\section*{Crystal field and Racah parameter of Ni$^{2+}$ in MgO}

\paragraph{Problem.}
A model Ni$^{2+}$ centre ($d^8$) occupies an octahedral Mg$^{2+}$ site in MgO. Its three spin-allowed absorption bands, with positions set for this exercise, lie at
\begin{equation}
\nu_1=8600\ \mathrm{cm^{-1}},\quad
\nu_2=14200\ \mathrm{cm^{-1}},\quad
\nu_3=24500\ \mathrm{cm^{-1}} .
\end{equation}
Find $Dq$ and the Racah parameter $B$, and check them against the separate positions of $\nu_2$ and $\nu_3$.

Energies are expressed as wavenumbers. The bands are vertical transitions at the ground-state geometry, the orbitals are pure $d$ orbitals, and spin--orbit coupling is omitted. The field puts $t_2$ at $-4Dq$ and $e$ at $+6Dq$, with $Dq>0$.

\paragraph{Solution.}
From the ground level $^3A_2$, the bands lead to $^3T_2$ and to two $^3T_1$ levels:
\begin{equation}
\nu_1=10Dq,\qquad
\nu_{2,3}=15Dq+\tfrac{15}{2}B\mp\tfrac12\sqrt{225B^2+100Dq^2-180\,Dq\,B}.
\label{eq:bands}
\end{equation}
The root cancels in $\nu_2+\nu_3=3\nu_1+15B$, so
\begin{equation}
Dq=\frac{\nu_1}{10}=860\ \mathrm{cm^{-1}},
\end{equation}
\begin{equation}
B=\frac{\nu_2+\nu_3-3\nu_1}{15}
=\frac{(14200+24500-3\times 8600)\ \mathrm{cm^{-1}}}{15}
=860\ \mathrm{cm^{-1}} .
\end{equation}

\emph{Check.} With these values, \eqref{eq:bands} gives $\nu_2=14172\ \mathrm{cm^{-1}}$ and $\nu_3=24528\ \mathrm{cm^{-1}}$. Each differs from its reading by $28\ \mathrm{cm^{-1}}$, with opposite signs, because the fit fixes their sum.

The plot below shows the three band positions from \eqref{eq:bands} against $Dq$, with $B$ held at $860\ \mathrm{cm^{-1}}$, and the given bands as points at the fitted $Dq=860\ \mathrm{cm^{-1}}$. All three points lie on or very near their curves. Towards $Dq=0$, $\nu_1$ and $\nu_2$ go to zero, while $\nu_3$ goes to $15B$.

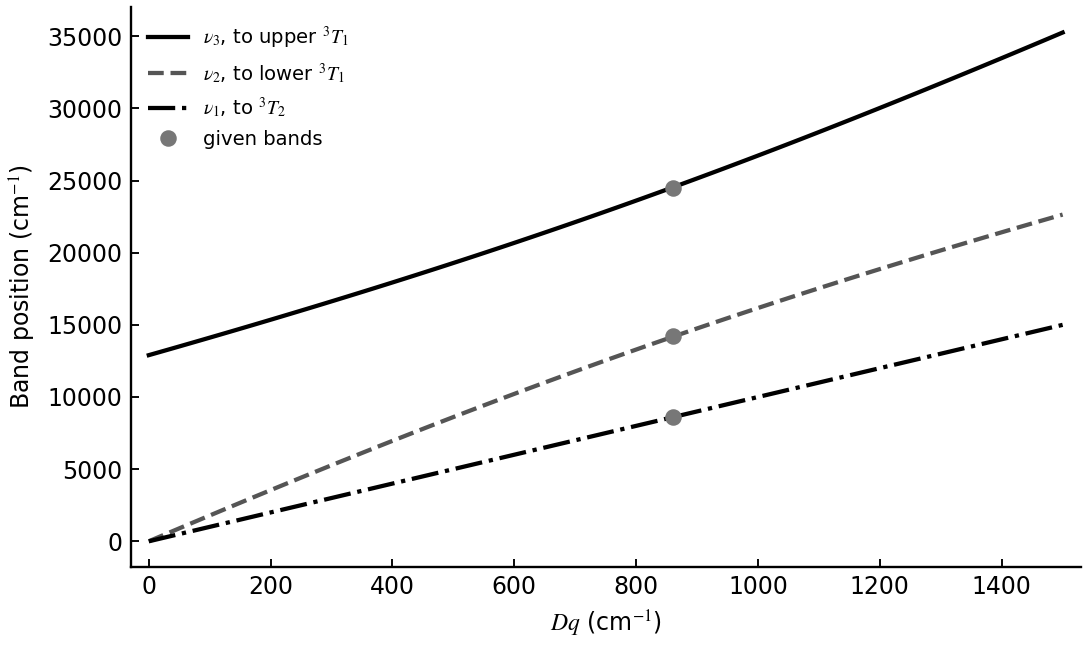

\paragraph{Proof.}
Take the triplet states with $M_S=1$. Five spin-up electrons fill the $d$ orbitals and three spin-down electrons remain. The filled spin-up shell is spherical and shifts all these states equally. The three remaining electrons form an $F$ and a $P$ term, with $P$ higher by $15B$. In the octahedral field $F$ gives $A_2+T_2+T_1$, and $P$ gives $T_1$.

The configurations of the three electrons, with field energies measured from $t_2^3$, are
\begin{equation}
t_2^3\,(A_2):\ 0,\qquad
t_2^2e\,(T_1+T_2):\ 10Dq,\qquad
t_2e^2\,(T_1):\ 20Dq .
\end{equation}
Both $A_2$ and $T_2$ come from $F$ alone, so their repulsion energies are equal and $\nu_1=10Dq$.

For one component of $T_1$, the field matrix has eigenvalues $10Dq$ and $20Dq$, hence trace $30Dq$ and determinant $200Dq^2$. The cubic field has zero trace within each term, and $P$ does not split. Its field energy is therefore that of the barycentre, $12Dq$ above $t_2^3$. The trace then gives $18Dq$ for $T_1(F)$, and the determinant gives the squared coupling:
\begin{equation}
(18Dq)(12Dq)-200Dq^2=16Dq^2 .
\end{equation}
With the phase chosen so that the coupling is positive, adding the repulsion yields, in the basis $T_1(F),T_1(P)$,
\begin{equation}
\begin{pmatrix}18Dq&4Dq\\4Dq&12Dq+15B\end{pmatrix}.
\end{equation}
Its trace is $30Dq+15B$. The squared difference of its eigenvalues is
\begin{equation}
(15B-6Dq)^2+4(4Dq)^2=225B^2+100Dq^2-180\,Dq\,B ,
\end{equation}
which proves \eqref{eq:bands}.

Without the filled spin-up shell, the same three electrons form the quartets of $d^3$. Under the same premises, \eqref{eq:bands} therefore also gives the bands from $^4A_2$ to $^4T_2$ and to the two $^4T_1$ levels.